\section*{Binomial suboxide populations in a random-bond SiO$_x$ layer}

\subsection*{Premises and conventions}

A silicon atom with $n$ oxygen neighbours, $n=0,\dots,4$, is written Si$^{n+}$. The label is the formal oxidation state obtained by giving both electrons of each Si--O bond to oxygen and sharing those of each Si--Si bond equally. The states $n=1,2,3$ are the suboxide states. The results hold under three premises.

\begin{enumerate}
\item \emph{Coordination.} Each Si atom forms four bonds, and each O atom forms two, to two different Si atoms. There are no O--O bonds, dangling bonds or foreign atoms. The network is thus a skeleton of Si atoms joined by \emph{links}, four per atom. A link is either direct (Si--Si) or bridged (Si--O--Si).
\item \emph{Random bonding.} The skeleton is fixed, and the links are bridged or direct independently of one another. In a uniform network every link is bridged with the same probability $p$.
\item \emph{Local composition.} In a graded layer occupying $0\le z\le d$, the bridging probabilities of the four links of an atom are replaced by their mean $p(z)$. This mean and the Si number density $\rho(z)>0$ are piecewise continuous functions of the depth $z$ and do not vary laterally.
\end{enumerate}

Half of each O atom is assigned to each of its two Si neighbours, also where a link crosses a face of the layer. The composition $x$ is the expected number of O atoms per Si atom by this count. Fractions and populations are expectation values.

\subsection*{Statement}

In a uniform network the fraction of Si atoms in the state Si$^{n+}$ is
\begin{equation}\label{eq:binom}
f_n(x)=\binom{4}{n}\left(\frac{x}{2}\right)^{n}\left(1-\frac{x}{2}\right)^{4-n},\qquad 0\le x\le 2,
\end{equation}
with the convention $0^0=1$. In a graded layer the number of Si$^{n+}$ atoms per unit area is the integral of this fraction weighted by the Si density,
\begin{equation}\label{eq:areal}
\Gamma_n=\int_0^d \rho(z)\,f_n\bigl(x(z)\bigr)\,dz .
\end{equation}
Define the areal densities of the two elements and the Si-weighted average of a function $g(z)$ by
\begin{equation}\label{eq:defs}
\Gamma_{\mathrm{Si}}=\int_0^d\rho\,dz,\qquad
\Gamma_{\mathrm{O}}=\int_0^d\rho\,x\,dz,\qquad
\langle g\rangle=\frac{1}{\Gamma_{\mathrm{Si}}}\int_0^d\rho\,g\,dz .
\end{equation}
The mean composition is $\bar x=\langle x\rangle=\Gamma_{\mathrm{O}}/\Gamma_{\mathrm{Si}}$, its variance over the layer is $\sigma_x^2=\langle(x-\bar x)^2\rangle$, and the layer fractions are $\phi_n=\Gamma_n/\Gamma_{\mathrm{Si}}=\langle f_n\rangle$. Three consequences follow.

\paragraph{Sum rules.} For any profile,
\begin{equation}\label{eq:sums}
\sum_{n=0}^4\Gamma_n=\Gamma_{\mathrm{Si}},\qquad
\sum_{n=0}^4 n\,\Gamma_n=2\Gamma_{\mathrm{O}},
\end{equation}
and the variance of the oxidation state is
\begin{equation}\label{eq:var}
V=\sum_{n=0}^4(n-2\bar x)^2\phi_n=\bar x\,(2-\bar x)+3\sigma_x^2 .
\end{equation}

\paragraph{Upper bound.} At fixed $\Gamma_{\mathrm{Si}}$ and $\bar x$ the uniform layer has the largest suboxide population:
\begin{equation}\label{eq:bound}
\Gamma_{\mathrm{sub}}=\Gamma_1+\Gamma_2+\Gamma_3\le
\Gamma_{\mathrm{Si}}\left[1-\left(\frac{\bar x}{2}\right)^4-\left(1-\frac{\bar x}{2}\right)^4\right].
\end{equation}

\paragraph{Linear ramp.} Let $s(z)=\int_0^z\rho\,dz'$ be the number of Si atoms per unit area between the face $z=0$ and the depth $z$. If $x$ is linear in $s$, running from $x_a=2p_a$ to $x_b=2p_b\ne x_a$ across the layer, then
\begin{equation}\label{eq:ramp}
\phi_n=\frac{B_n(p_b)-B_n(p_a)}{5\,(p_b-p_a)},\qquad
B_n(p)=\sum_{j=n+1}^{5}\binom{5}{j}p^j(1-p)^{5-j}.
\end{equation}

\subsection*{Proof for the uniform network}

\paragraph{Bridging probability.} Each of the four links of a Si atom carries an O atom with probability $p$, and half of that atom is assigned to the Si atom. Hence
\begin{equation}\label{eq:p}
x=4\cdot\tfrac12\,p=2p .
\end{equation}
The range $0\le p\le1$ corresponds to $0\le x\le2$, from Si to SiO$_2$.

\paragraph{Counting.} The number of oxygen neighbours of an atom equals the number of its bridged links. By independence, a specified pattern of $n$ bridged and $4-n$ direct links has probability $p^n(1-p)^{4-n}$. There are $\binom4n$ such patterns, and they are mutually exclusive, so their probabilities add. With $p=x/2$ the sum is the right side of Eq.~\eqref{eq:binom}. By the binomial theorem its generating function is
\begin{equation}\label{eq:gen}
G(t)=\sum_{n=0}^4 f_n\,t^n=(1-p+pt)^4 .
\end{equation}

\paragraph{From probability to fraction.} Among $N$ Si atoms, let $I_\alpha$ be 1 if atom $\alpha$ is in the state $n$ and 0 otherwise. The fraction found in one realisation of the network is $\hat f_n=N^{-1}\sum_\alpha I_\alpha$, and its expectation is $f_n$. This proves Eq.~\eqref{eq:binom}.

Two atoms without a common link have independent indicators, and each atom shares links with at most four others. The variance of $\sum_\alpha I_\alpha$ therefore contains at most $5N$ nonzero covariances, the diagonal terms included. An indicator has variance at most $1/4$, so by the Cauchy--Schwarz inequality each covariance is at most $1/4$. Thus
\begin{equation}\label{eq:self}
\operatorname{Var}\hat f_n\le\frac{5}{4N},
\end{equation}
and by Chebyshev's inequality $\hat f_n$ converges in probability to $f_n$ as $N\to\infty$.

\subsection*{Two sufficient conditions for random bonding}

\paragraph{Equilibrium with additive energies.} A closed skeleton of $N$ Si atoms has $M=2N$ links, because each link is shared by two atoms. Place $K=xN$ oxygen atoms on these links. Suppose that the energy of an arrangement is a sum of site terms linear in the oxidation state, $\varepsilon_n=\varepsilon_0+n\Delta$. Each O atom has two Si neighbours, so the total is $N\varepsilon_0+K(2\Delta)$ for every arrangement. In the canonical ensemble all $\binom MK$ arrangements then have the same weight.

Fix the states of $m$ chosen links, $k$ of them bridged. The other $K-k$ oxygen atoms can be placed on the remaining $M-m$ links in $\binom{M-m}{K-k}$ ways. With the falling factorial $a^{\underline{k}}=a(a-1)\cdots(a-k+1)$ and $a^{\underline{0}}=1$, the probability of the pattern is
\begin{equation}\label{eq:hyper}
\frac{\binom{M-m}{K-k}}{\binom{M}{K}}
=\frac{K^{\underline{k}}\,(M-K)^{\underline{m-k}}}{M^{\underline{m}}}
\;\longrightarrow\;p^k(1-p)^{m-k}.
\end{equation}
The limit is $M\to\infty$ at fixed $m$ and fixed $p=K/M=x/2$. It follows on dividing each of the $m$ factors of the numerator and of the denominator by $M$. Any fixed finite set of links thus becomes independent in the large network, and the case $m=4$, $k=n$, multiplied by $\binom4n$, returns Eq.~\eqref{eq:binom}.

\paragraph{Random scavenging.} Start from a random-bond network and let each O atom survive, independently of the others, with probability $q$. Let each removal turn a bridged link into a direct one without changing the skeleton. A link is then bridged with probability $pq$, and different links remain independent. The distribution stays binomial, with $x$ replaced by $qx$. Stoichiometric SiO$_2$ satisfies the second premise with $p=1$, so random removal from it gives Eq.~\eqref{eq:binom} with $x=2q$. A survival probability that varies with depth gives a graded layer with independent links.

\subsection*{Proof for the graded layer}

\paragraph{Depth integral.} A slab of thickness $dz$ contains $\rho\,dz$ Si atoms per unit area. By the third premise and Eq.~\eqref{eq:p}, each is in the state $n$ with probability $f_n(x(z))$. Expectation values add whether or not the atoms share links, so summing over slabs gives Eq.~\eqref{eq:areal}.

\paragraph{Terms removed by the third premise.} Let the four links of an atom have probabilities $p_i=p+\delta_i$ with $\sum_i\delta_i=0$. Put $u=t-1$ and $w=1+pu$. Independent links contribute one factor each to the generating function:
\begin{equation}\label{eq:local}
\prod_{i=1}^4(w+\delta_i u)=w^4+e_2u^2w^2+e_3u^3w+e_4u^4 .
\end{equation}
Here $e_k$ is the sum of all products of $k$ different $\delta_i$. The term with $e_1=\sum_i\delta_i$ vanishes, and squaring that sum gives $e_2=-\tfrac12\sum_i\delta_i^2$. The third premise retains $w^4=G(t)$, so the terms it removes start at second order in the $\delta_i$. They contain the factor $u^2$ and hence change neither the normalisation nor the mean of $n$. Their second derivative at $t=1$ is $2e_2$, so keeping them would lower the variance of $n$ for that atom by $\sum_i\delta_i^2$.

\paragraph{Moments.} Differentiating Eq.~\eqref{eq:gen} $k$ times at $t=1$ gives $\sum_n n^{\underline{k}}f_n=4^{\underline{k}}\,p^k$. Averaging over the layer yields
\begin{equation}\label{eq:moments}
\sum_{n=0}^4 n^{\underline{k}}\,\phi_n=\frac{4^{\underline{k}}}{2^k}\,\langle x^k\rangle,\qquad k=0,\dots,4 .
\end{equation}
The cases $k=0$ and $k=1$, multiplied by $\Gamma_{\mathrm{Si}}$, are Eq.~\eqref{eq:sums}. The case $k=2$ reads $\sum_n n(n-1)\phi_n=3\langle x^2\rangle$. Adding the mean $2\bar x$ and subtracting its square gives
\begin{equation}
V=3\langle x^2\rangle+2\bar x-4\bar x^2 ,
\end{equation}
which becomes Eq.~\eqref{eq:var} on inserting $\langle x^2\rangle=\sigma_x^2+\bar x^2$.

Since $n^{\underline{k}}$ vanishes for $n<k$ and equals $k!$ for $n=k$, the system \eqref{eq:moments} is triangular and invertible. The five populations therefore determine, and are determined by, $\Gamma_{\mathrm{Si}}$ and the first four moments of $x$. 

\paragraph{Bound.} The local suboxide fraction is $S=1-f_0-f_4$, so that
\begin{equation}
S(p)=1-p^4-(1-p)^4,\qquad S''(p)=-12\left[p^2+(1-p)^2\right]<0 .
\end{equation}
A strictly concave function lies below its tangent except at the point of contact. With $\bar p=\bar x/2$ this gives $S(p)\le S(\bar p)+S'(\bar p)(p-\bar p)$. The last term averages to zero, leaving $\langle S\rangle\le S(\bar p)$, which is Eq.~\eqref{eq:bound}. The inequality is strict when $\sigma_x^2>0$.

\paragraph{Ramp.} Because $ds=\rho\,dz$, a Si-weighted average is a plain average over $s$. When $p$ is linear in $s$ it is also a plain average over $p$. Writing $b_n(p)=f_n(2p)$,
\begin{equation}\label{eq:rampint}
\phi_n=\frac{1}{p_b-p_a}\int_{p_a}^{p_b}b_n(p)\,dp .
\end{equation}
The identities $j\binom5j=5\binom4{j-1}$ and $(5-j)\binom5j=5\binom4j$ give
\begin{equation}
\frac{d}{dp}\left[\binom5j p^j(1-p)^{5-j}\right]=5\,(b_{j-1}-b_j),\qquad j=1,\dots,5,
\end{equation}
with $b_5=0$. The sum from $j=n+1$ to $5$ telescopes to $B_n'=5b_n$. Inserting this in Eq.~\eqref{eq:rampint} proves Eq.~\eqref{eq:ramp}.

For a complete ramp from Si to SiO$_2$, $B_n(0)=0$ and $B_n(1)=1$, so each of the five states holds one fifth of the Si atoms. For a general ramp, $x$ is evenly distributed between its end values, and
\begin{equation}\label{eq:rampmom}
\bar x=\frac{x_a+x_b}{2},\qquad \sigma_x^2=\frac{(x_b-x_a)^2}{12}.
\end{equation}

\paragraph{Thickness.} To convert Si content into thickness, assume in addition that the volume per Si atom is linear in composition, $1/\rho=v(x)=v_0+v_1x$, with $v_0$ and $v_1$ positive. Then $dz=v\,ds$, and for any profile
\begin{equation}\label{eq:thick}
d=\int_0^{\Gamma_{\mathrm{Si}}}(v_0+v_1x)\,ds=\Gamma_{\mathrm{Si}}\,v(\bar x).
\end{equation}
On the ramp $dv/ds$ is constant, and so is $d(v^2)/dz=2(dv/ds)$. With $v_a=v(x_a)$ and $v_b=v(x_b)$, its depth profile is therefore
\begin{equation}\label{eq:profile}
x(z)=\frac{1}{v_1}\left[\sqrt{v_a^2+(v_b^2-v_a^2)\,\frac{z}{d}}-v_0\right].
\end{equation}

\subsection*{Numerical illustration: a partly scavenged interlayer}

A model interlayer starts as SiO$_2$ with an assumed thickness $d_0=1.0$~nm. Its assumed volume parameters are $v_0=0.020$~nm$^3$ and $v_1=0.012$~nm$^3$, and the results below are those of this model. Random scavenging lowers the mean composition to $\bar x=1.5$, with all Si atoms assumed to stay in the layer.

Equation~\eqref{eq:thick}, applied to the initial oxide, gives $\Gamma_{\mathrm{Si}}=d_0/v(2)=22.7$~nm$^{-2}$. Scavenging removes $(2-\bar x)\Gamma_{\mathrm{Si}}=11.4$ oxygen atoms per nm$^2$ and leaves $\Gamma_{\mathrm{O}}=34.1$~nm$^{-2}$. The final thickness is $d=0.864$~nm.

Two profiles with this oxygen content are compared. In the uniform one each link is bridged with probability $p=0.75$, and Eq.~\eqref{eq:binom} applies directly. The other is a linear ramp with one face assumed to remain at $x_b=2$. Equation~\eqref{eq:rampmom} then fixes $x_a=1.0$, and Eq.~\eqref{eq:ramp} gives the fractions.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{Uniform layer} & \multicolumn{2}{c}{Linear ramp}\\
State & $\phi_n$ & $\Gamma_n$ (nm$^{-2}$) & $\phi_n$ & $\Gamma_n$ (nm$^{-2}$)\\
\hline
Si$^{0}$ & 0.0039 & 0.09 & 0.0125 & 0.28\\
Si$^{1+}$ & 0.0469 & 1.07 & 0.0750 & 1.70\\
Si$^{2+}$ & 0.2109 & 4.79 & 0.2000 & 4.55\\
Si$^{3+}$ & 0.4219 & 9.59 & 0.3250 & 7.39\\
Si$^{4+}$ & 0.3164 & 7.19 & 0.3875 & 8.81\\
\hline
Suboxide total & 0.6797 & 15.45 & 0.6000 & 13.64\\
\hline
\end{tabular}
\end{center}

Both layers have the mean oxidation state $2\bar x=3.0$. The ramp has $\sigma_x^2=0.0833$, which by Eq.~\eqref{eq:var} raises $V$ from 0.75 to 1.00. Relative to the uniform layer it contains more Si$^{0}$, Si$^{1+}$ and Si$^{4+}$ and less Si$^{2+}$ and Si$^{3+}$. The most abundant state is Si$^{3+}$ in the uniform layer and Si$^{4+}$ in the ramp. The uniform layer attains the bound \eqref{eq:bound}, and its suboxide population exceeds that of the ramp by 13.3\,\% at the same thickness and the same Si and O content.

The ramp stays below the uniform layer when the suboxide fraction $\Gamma_{\mathrm{sub}}/\Gamma_{\mathrm{Si}}$ is plotted against $\bar x$, with one face held at $x_b=2$ and the other at $x_a=2\bar x-x_b$. The gap is widest at $\bar x=1$, where the ramp runs from Si to SiO$_2$ and has the fraction $3/5$, against $7/8$ for the uniform layer. It closes as $\bar x\to2$, where the ramp flattens and both layers become SiO$_2$.

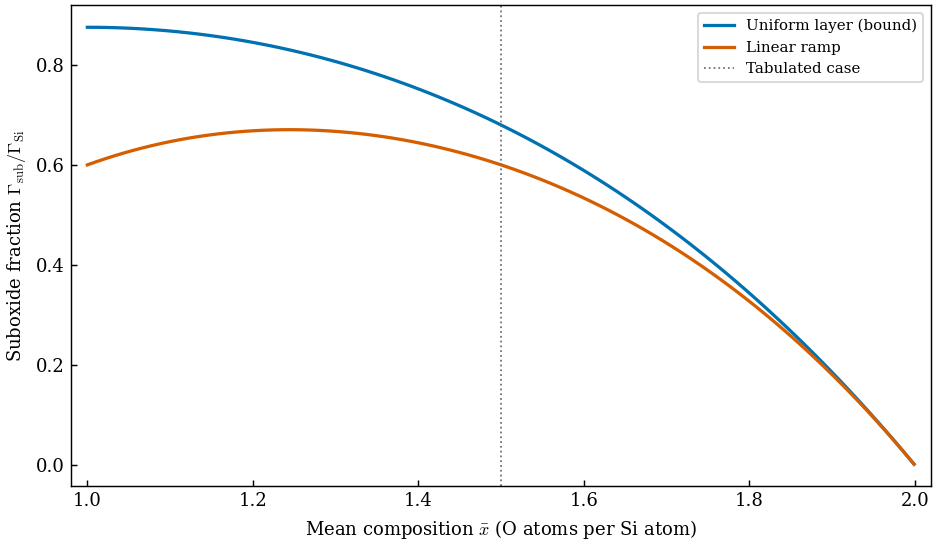

